# The bounded local energy of a two-electron function with all cusps

**Conventions.** Lengths are in bohr and energies in hartree ($E_h$). Two nonrelativistic electrons move around a point nucleus of charge $Z>1/2$ fixed at the origin:

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}} .$$

The spin state is a singlet, so spatial functions are symmetric under exchange. The unit vectors are $\mathbf e_1=\mathbf r_1/r_1$, $\mathbf e_2=\mathbf r_2/r_2$ and $\mathbf e_{12}=(\mathbf r_1-\mathbf r_2)/r_{12}$, the last pointing from electron 2 to electron 1. The angle between $\mathbf e_1$ and $\mathbf e_2$ is $\theta$. A coalescence is a configuration in which one of the three distances vanishes. Away from coalescences, the local energy of a nodeless function $\Psi$ is $E_L=(H\Psi)/\Psi$. The trial function under study is

$$\psi=\exp\left(-Zr_1-Zr_2+\tfrac12 r_{12}\right).$$

## 1. Beside "the cusp cancels the singularity"

**Problem.** Two particles with charges $q,q'$ and reduced mass $\mu$ have the relative vector $\mathbf r=r\,\mathbf e$. Hold the remaining coordinates, including the pair's centre of mass, fixed and away from other coalescences. Suppose that

$$\Psi=\Psi_0\left[1+\kappa r+\mathbf w\cdot\mathbf r+O(r^2)\right],\qquad \Psi_0\neq0,$$

that the remainder has bounded second derivatives, and that $\Psi$ has bounded second derivatives in the remaining coordinates. What does a bounded local energy demand of $\kappa$ and $\mathbf w$?

**Solution.** In three dimensions $\nabla r=\mathbf e$, $\nabla^2r=2/r$ and $\nabla^2(\mathbf w\cdot\mathbf r)=0$. No delta function accompanies $2/r$, because the flux of $\mathbf e$ through a small sphere, $4\pi r^2$, vanishes with the radius. The pair's part of the Hamiltonian is $-\nabla^2/(2\mu)+qq'/r$, so

$$E_L=\frac{qq'-\kappa/\mu}{r}+O(1).$$

This is bounded if and only if $\kappa=\mu qq'$, and $\mathbf w$ is left free. An average over the directions $\mathbf e$, written as a bar, removes $\mathbf w\cdot\mathbf r$ and gives Kato's cusp condition:

$$\left.\frac{\partial\overline\Psi}{\partial r}\right|_{r=0}=\mu qq'\,\Psi_0 .$$

For an electron and the fixed nucleus, $\mu=1$ and $\kappa=-Z$. For two electrons, $\mu=1/2$ and $\kappa=1/2$. The one half in the exponent of $\psi$ is thus the reduced mass of the electron pair.

## 2. Beside "this function has all the cusps"

**Problem.** Moving one electron changes $r_{12}$ together with its distance from the nucleus. Show that $\psi$ nevertheless meets each cusp condition, find $\mathbf w$ in each case, and show that $\psi$ can be normalised.

**Solution.** Let $r_1\to0$ at fixed $\mathbf r_2\neq0$. Then $r_{12}=r_2-\mathbf e_2\cdot\mathbf r_1+O(r_1^2)$, and

$$\psi=\psi_0\left[1-Zr_1-\tfrac12\mathbf e_2\cdot\mathbf r_1+O(r_1^2)\right],$$

where $\psi_0$ is the value at the coalescence. Hence $\kappa=-Z$ and $\mathbf w=-\mathbf e_2/2$. The logarithmic slope along a single direction is $-Z-\tfrac12\cos\theta$, and its spherical average is $-Z$. Exchange of the labels covers $r_2\to0$.

For the electron pair, fix $\mathbf R=(\mathbf r_1+\mathbf r_2)/2\neq0$ and let $\gamma$ be the angle between $\mathbf e_{12}$ and $\mathbf R$. Then $r_{1,2}=R\pm\tfrac12r_{12}\cos\gamma+O(r_{12}^2)$. The linear terms cancel in $r_1+r_2$, which leaves $\kappa=1/2$ and $\mathbf w=0$.

Finally, the triangle inequality $r_{12}\le r_1+r_2$ gives

$$0<\psi\le\exp\left[-\left(Z-\tfrac12\right)(r_1+r_2)\right].$$

For $Z>1/2$ the function is square integrable, although its factor $e^{r_{12}/2}$ grows without limit.

## 3. Beside "a short calculation gives"

**Problem.** Find the local energy of $\Psi=e^U$ with $U=-\zeta(r_1+r_2)+c\,r_{12}$ and $\zeta>|c|$. For which $\zeta$ and $c$ is it bounded?

**Solution.** For each electron, $\nabla_i^2\Psi/\Psi=\nabla_i^2U+|\nabla_iU|^2$. Since $\nabla_1r_{12}=\mathbf e_{12}$ and $\nabla_2r_{12}=-\mathbf e_{12}$,

$$\nabla_1U=-\zeta\mathbf e_1+c\,\mathbf e_{12},\qquad \nabla_2U=-\zeta\mathbf e_2-c\,\mathbf e_{12},\qquad \nabla_i^2U=-\frac{2\zeta}{r_i}+\frac{2c}{r_{12}} .$$

Define

$$g=\mathbf e_{12}\cdot(\mathbf e_1-\mathbf e_2).$$

The squared gradients add up to $2\zeta^2+2c^2-2\zeta c\,g$. Multiplying the Laplacians and the squared gradients by $-1/2$ and adding the potential gives

$$E_L=(\zeta-Z)\left(\frac1{r_1}+\frac1{r_2}\right)+\frac{1-2c}{r_{12}}-\zeta^2-c^2+\zeta c\,g .$$

Being built from unit vectors, $g$ obeys $|g|\le2$. Each of the three poles can be approached while the other two stay finite, so they cannot cancel one another. The local energy is therefore bounded if and only if $\zeta=Z$ and $c=1/2$. That choice is $\psi$, and for it

$$\boxed{E_L=-Z^2-\frac14+\frac Z2\,\mathbf e_{12}\cdot(\mathbf e_1-\mathbf e_2)}\tag{1}$$

The term that varies is the cross term between the gradients of the nuclear factors and of the pair factor.

If a pole survives, the mean of $|E_L|^n$ with weight $\Psi^2$ contains an integral $\int_0 r^{2-n}\,dr$ near that coalescence. It converges for $n=2$ and diverges for $n\ge3$. Within this family a finite variance therefore needs no cusp condition, whereas a finite third absolute moment needs all of them.

## 4. Beside "the local energy is bounded"

**Problem.** The estimate $|g|\le2$ allows negative values. Show that none occurs, and find the smallest and largest local energy of $\psi$.

**Solution.** Multiplying out the scalar product gives

$$g=\frac{(\mathbf r_1-\mathbf r_2)\cdot(\mathbf e_1-\mathbf e_2)}{r_{12}}=\frac{(r_1+r_2)(1-\cos\theta)}{r_{12}}\ge0 .\tag{2}$$

Describe the triangle of the three particles by one size and two shape variables:

$$s=r_1+r_2,\qquad x=\frac{r_1-r_2}{r_{12}},\qquad y=\frac{r_{12}}{r_1+r_2}.$$

The triangle inequalities become $-1\le x\le1$ and $0\le y\le1$. The inverse relations are $r_{1,2}=s(1\pm xy)/2$ and $r_{12}=sy$. The law of cosines, in the form $r_{12}^2-(r_1-r_2)^2=2r_1r_2(1-\cos\theta)$, yields $1-\cos\theta=2y^2(1-x^2)/(1-x^2y^2)$. Thus

$$g=\frac{2y(1-x^2)}{1-x^2y^2}.\tag{3}$$

Because $1-x^2\le1-x^2y^2$, we have $0\le g\le2y\le2$, and

$$\boxed{E_-\le E_L\le E_+,\qquad E_-=-Z^2-\tfrac14,\qquad E_+=-Z^2-\tfrac14+Z}\tag{4}$$

Both ends are reached. By (2), $g=0$ when the electrons lie at different points of one ray from the nucleus ($\theta=0$). When the nucleus lies on the segment between them ($\theta=\pi$), $r_{12}=r_1+r_2$ and $g=2$. The window has width $Z$, and its upper end is $E_+=-(Z-\tfrac12)^2$.

## 5. Beside "finite at the coalescences"

**Problem.** Does the local energy of $\psi$ have a limit when (a) one electron reaches the nucleus, (b) the electrons meet away from the nucleus, (c) all three particles meet?

**Solution.** (a) Let $r_1\to0$ at fixed $r_2>0$ and fixed $\theta$. In (2), $(r_1+r_2)/r_{12}\to1$, so

$$E_L\to E_-+\frac Z2(1-\cos\theta).\tag{5}$$

Each direction of approach gives a finite limit, and these limits fill the whole window (4). No value assigned at $r_1=0$ makes $E_L$ continuous there.

(b) Let $r_{12}\to0$ at fixed $R>0$. Then $y\to0$, and $0\le g\le2y$ forces $E_L\to E_-$ from every direction. The direction enters at the next order. From $r_1^2-r_2^2=2Rr_{12}\cos\gamma$ follows $x=(2R/s)\cos\gamma$, and $s=2R+O(r_{12}^2)$. Equation (3) then gives

$$E_L=E_-+\frac{Z\,r_{12}}{2R}\sin^2\gamma+O(r_{12}^3).$$

At this coalescence the local energy extends continuously, with a slope that depends on direction.

(c) The size $s$ is absent from (3). A triangle that shrinks at fixed shape keeps its local energy, so every value in (4) is a limit at the triple coalescence. For example, $r_1=r_2$ gives $g=2\sin(\theta/2)$ at every size. The same scale invariance holds for $s\to\infty$: the local energy does not settle to a constant far from the nucleus.

Whatever the ratio of the two distances, the local energy climbs from $E_-$ at $\theta=0$ to $E_+$ at $\theta=\pi$ and never leaves the window (4). The curves show $E_L$ against $\theta$ for $Z$ = 3 at fixed $r_1/r_2$, and each holds for a triangle of any size. The lowest is the limit (5), which still sweeps the whole window although electron 1 has reached the nucleus.

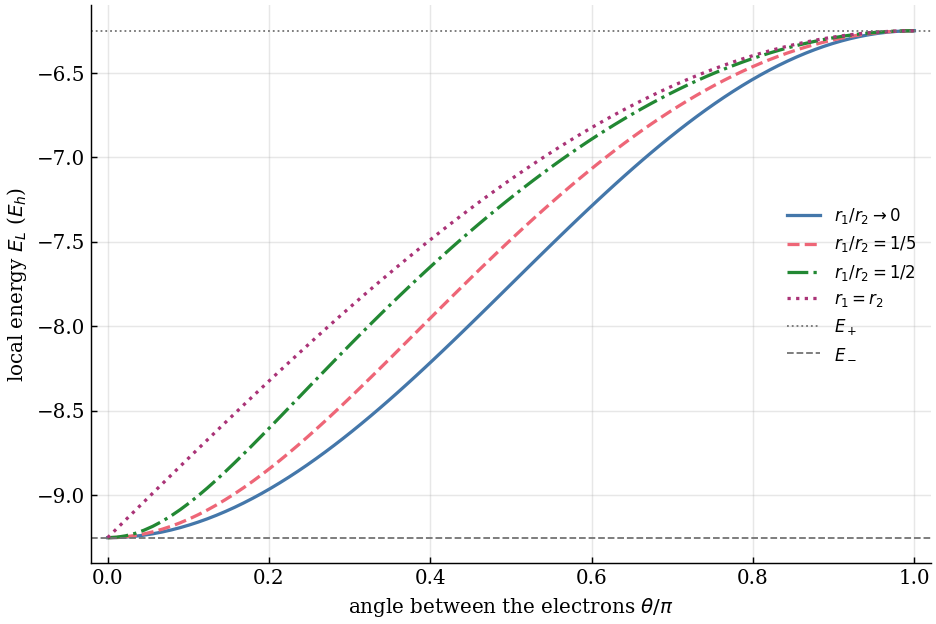

## 6. Beside "the limit depends on direction"

**Problem.** Explain why cases (a) and (b) differ although the cusp condition holds in both. Find a term that removes the direction dependence in (5).

**Solution.** Near either two-particle coalescence, $\ln\psi=\kappa r+S$, where $S$ is smooth and $\nabla S=\mathbf w$ at $r=0$. The pair's kinetic energy contributes

$$-\frac1{2\mu}\left[\frac{2\kappa}{r}+2\kappa\,\mathbf e\cdot\nabla S+\kappa^2+\nabla^2S+|\nabla S|^2\right]$$

to $E_L$. The first term cancels the Coulomb pole. The last three are continuous, as are the contributions from the rest of $H$. The second term leaves the direction-dependent limit $-(\kappa/\mu)\,\mathbf e\cdot\mathbf w$.

Problem 2 supplies $\mathbf w$. At the nucleus, $\mathbf w=-\mathbf e_2/2$ produces $-\tfrac Z2\cos\theta$, in agreement with (5). For the electron pair, exchange turns $\mathbf r$ into $-\mathbf r$, so the symmetry of $\psi$ forces $\mathbf w=0$ and the term vanishes.

In a neighbourhood of the coalescence $r_1=0$, with $r_2>0$, now add $\lambda r_1^2\cos\theta$ to the exponent. This changes neither $\kappa$ nor $\mathbf w$. Its gradients and its Laplacian with respect to $\mathbf r_2$ vanish as $r_1\to0$, while

$$\nabla_1^2\left(r_1^2\cos\theta\right)=(6-2)\cos\theta=4\cos\theta,$$

with 6 from the radial and $-2$ from the angular part. The limit (5) shifts by $-2\lambda\cos\theta$. The choice $\lambda=-Z/4$ makes it $E_-+Z/2$ from every direction. Boundedness at the nucleus is thus a condition on the first order in $r_1$, and continuity is a further condition on the second order.

## 7. Beside "averaging the local energy"

**Problem.** Find the mean $\bar E$ and the variance $\sigma^2$ of $E_L$ with weight $\psi^2$.

**Solution.** Integration over the orientation of the triangle, with $r_{12}\,dr_{12}=r_1r_2\sin\theta\,d\theta$, leaves the volume element $8\pi^2r_1r_2r_{12}\,dr_1\,dr_2\,dr_{12}$. The Jacobian to $(s,x,y)$ has magnitude $s^2y/2$, so the element becomes

$$\pi^2s^5y^2(1-x^2y^2)\,ds\,dx\,dy .$$

Since $\psi^2=e^{-(2Z-y)s}$ and $g$ does not contain $s$, the size integral gives $5!/(2Z-y)^6$. The integrands are even in $x$. Constant factors cancel in the averages, and

$$\langle g^n\rangle=\frac{I_n}{I_0},\qquad I_n=\int_0^1\frac{p_n(y)\,dy}{(2Z-y)^6},\qquad p_n=\int_0^1y^2(1-x^2y^2)\,g^n\,dx .$$

For $n=0$ and $n=1$ the integrands in $x$ are polynomials, giving $p_0=y^2-y^4/3$ and $p_1=4y^3/3$. For $n=2$, polynomial division turns the integrand into $4\left[(1-y^2)^2/(1-x^2y^2)+y^2(2-x^2)-1\right]$, whence

$$p_2=4\left[(1-y^2)^2\,\frac{\operatorname{artanh}y}{y}+\frac53y^2-1\right].$$

The substitution $v=y/(2Z-y)$ reduces $I_0$ and $I_1$ to integrals of polynomials, because for $k=2,3,4$

$$\int_0^1\frac{y^k\,dy}{(2Z-y)^6}=(2Z)^{k-5}\int_0^{1/(2Z-1)}v^k(1+v)^{4-k}\,dv .$$

Collecting the terms gives

$$I_0=\frac{32Z^2-10Z+1}{240\,Z^3(2Z-1)^5},\qquad I_1=\frac{10Z-1}{60\,Z^2(2Z-1)^5}.$$

With $E_L=E_-+Zg/2$, the results are

$$\bar E=-Z^2-\frac14+\frac{2Z^2(10Z-1)}{32Z^2-10Z+1},\qquad \sigma^2=\frac{Z^2}{4}\left[\frac{I_2}{I_0}-\left(\frac{I_1}{I_0}\right)^2\right].\tag{6}$$

The variance requires one quadrature, for $I_2$. The window also bounds it without that quadrature. The product $(E_+-E_L)(E_L-E_-)$ is nowhere negative, and averaging it gives

$$\sigma^2\le(E_+-\bar E)(\bar E-E_-).\tag{7}$$

## 8. Beside "the local energy brackets the true energy"

**Problem.** Let $E_0$ be the bottom of the spectrum of $H$. Show that it lies in the window (4), and use $\sigma^2$ to obtain a lower bound.

**Solution.** The second derivatives of $\psi$ have singularities of the inverse-distance type and decay exponentially, so they are square integrable and $\psi$ lies in the domain of $H$. From $H\psi=E_L\psi$, the quantities $\bar E$ and $\sigma^2$ are the expectation value and the variance of $H$ in the state $\psi$. The variational principle gives $E_0\le\bar E$.

Without the repulsion, the Hamiltonian is a sum of two hydrogen-like ones. Its lowest level, $-Z^2$, is nondegenerate, and the next lies at

$$\varepsilon=-\frac{Z^2}{2}-\frac{Z^2}{8}=-\frac58Z^2 .$$

The repulsion is a positive operator, so by the min–max theorem it lowers no level. Therefore

$$E_-<-Z^2\le E_0\le\bar E\le E_+ .$$

The window contains $E_0$, but its lower end is a weaker bound than the one found by dropping the repulsion.

Assume now that $\bar E<\varepsilon$. By the same theorem, the spectrum of $H$ below $\varepsilon$ then consists of the single eigenvalue $E_0$. Hence $(E-E_0)(E-\varepsilon)\ge0$ for every $E$ in the spectrum. Averaging over the spectral distribution of $\psi$ gives $\sigma^2+(\bar E-E_0)(\bar E-\varepsilon)\ge0$, which rearranges to Temple's lower bound:

$$\bar E-\frac{\sigma^2}{\varepsilon-\bar E}\le E_0\le\bar E .\tag{8}$$

The inequality remains true if $\sigma^2$ is replaced by an upper bound such as (7).

## 9. Beside "for example, Li⁺"

**Problem.** For Li⁺, with $Z$ = 3, evaluate the window, the coalescence limits, the mean and the variance. Then bracket the ground-state energy and the ionisation energy that belong to $H$.

**Solution.** By (4), the local energy lies between -9.25 and -6.25 $E_h$. Equations (1), (2) and (5) give these values:

| Configuration | $g$ | $E_L$ in $E_h$ |
|---|---|---|
| Electrons on one ray from the nucleus | $0$ | -9.250 |
| $r_{12}\to0$ at $R>0$, any direction | $0$ | -9.250 |
| $r_1\to0$ at $\theta=\pi/3$ | $1/2$ | -8.500 |
| $r_1\to0$ at $\theta=\pi/2$ | $1$ | -7.750 |
| $r_1\to0$ at $\theta=2\pi/3$ | $3/2$ | -7.000 |
| $r_1=r_2$ and $\theta=\pi/2$, any size | $\sqrt2$ | -7.129 |
| Nucleus between the electrons | $2$ | -6.250 |

Removing one electron leaves Li²⁺ with the energy $-Z^2/2$, which is -4.50 $E_h$. The whole window lies below this threshold. Without any integration, $E_0\le E_+$ therefore shows that the second electron is bound by at least 1.75 $E_h$.

The mean of $g$ is 1.3436, and (6) gives a mean energy of -7.2346 $E_h$. Quadrature gives 2.0601 for $\langle g^2\rangle$. The variance is then 0.573 $E_h^2$, below the bound of 1.984 $E_h^2$ from (7), and the standard deviation is 0.757 $E_h$.

The level $\varepsilon$ lies at -5.625 $E_h$, above $\bar E$, so the premise of (8) holds. With the variance bound (7), the lower bound on $E_0$ is -8.467 $E_h$, already higher than $-Z^2$. With the computed variance it rises further, and to the figures shown

-7.591 $E_h$ $\le E_0\le$ -7.235 $E_h$.

The ionisation energy $-Z^2/2-E_0$ of nonrelativistic Li⁺ with a fixed point nucleus thus lies between 2.735 and 3.091 $E_h$, that is, between 74.4 and 84.1 eV.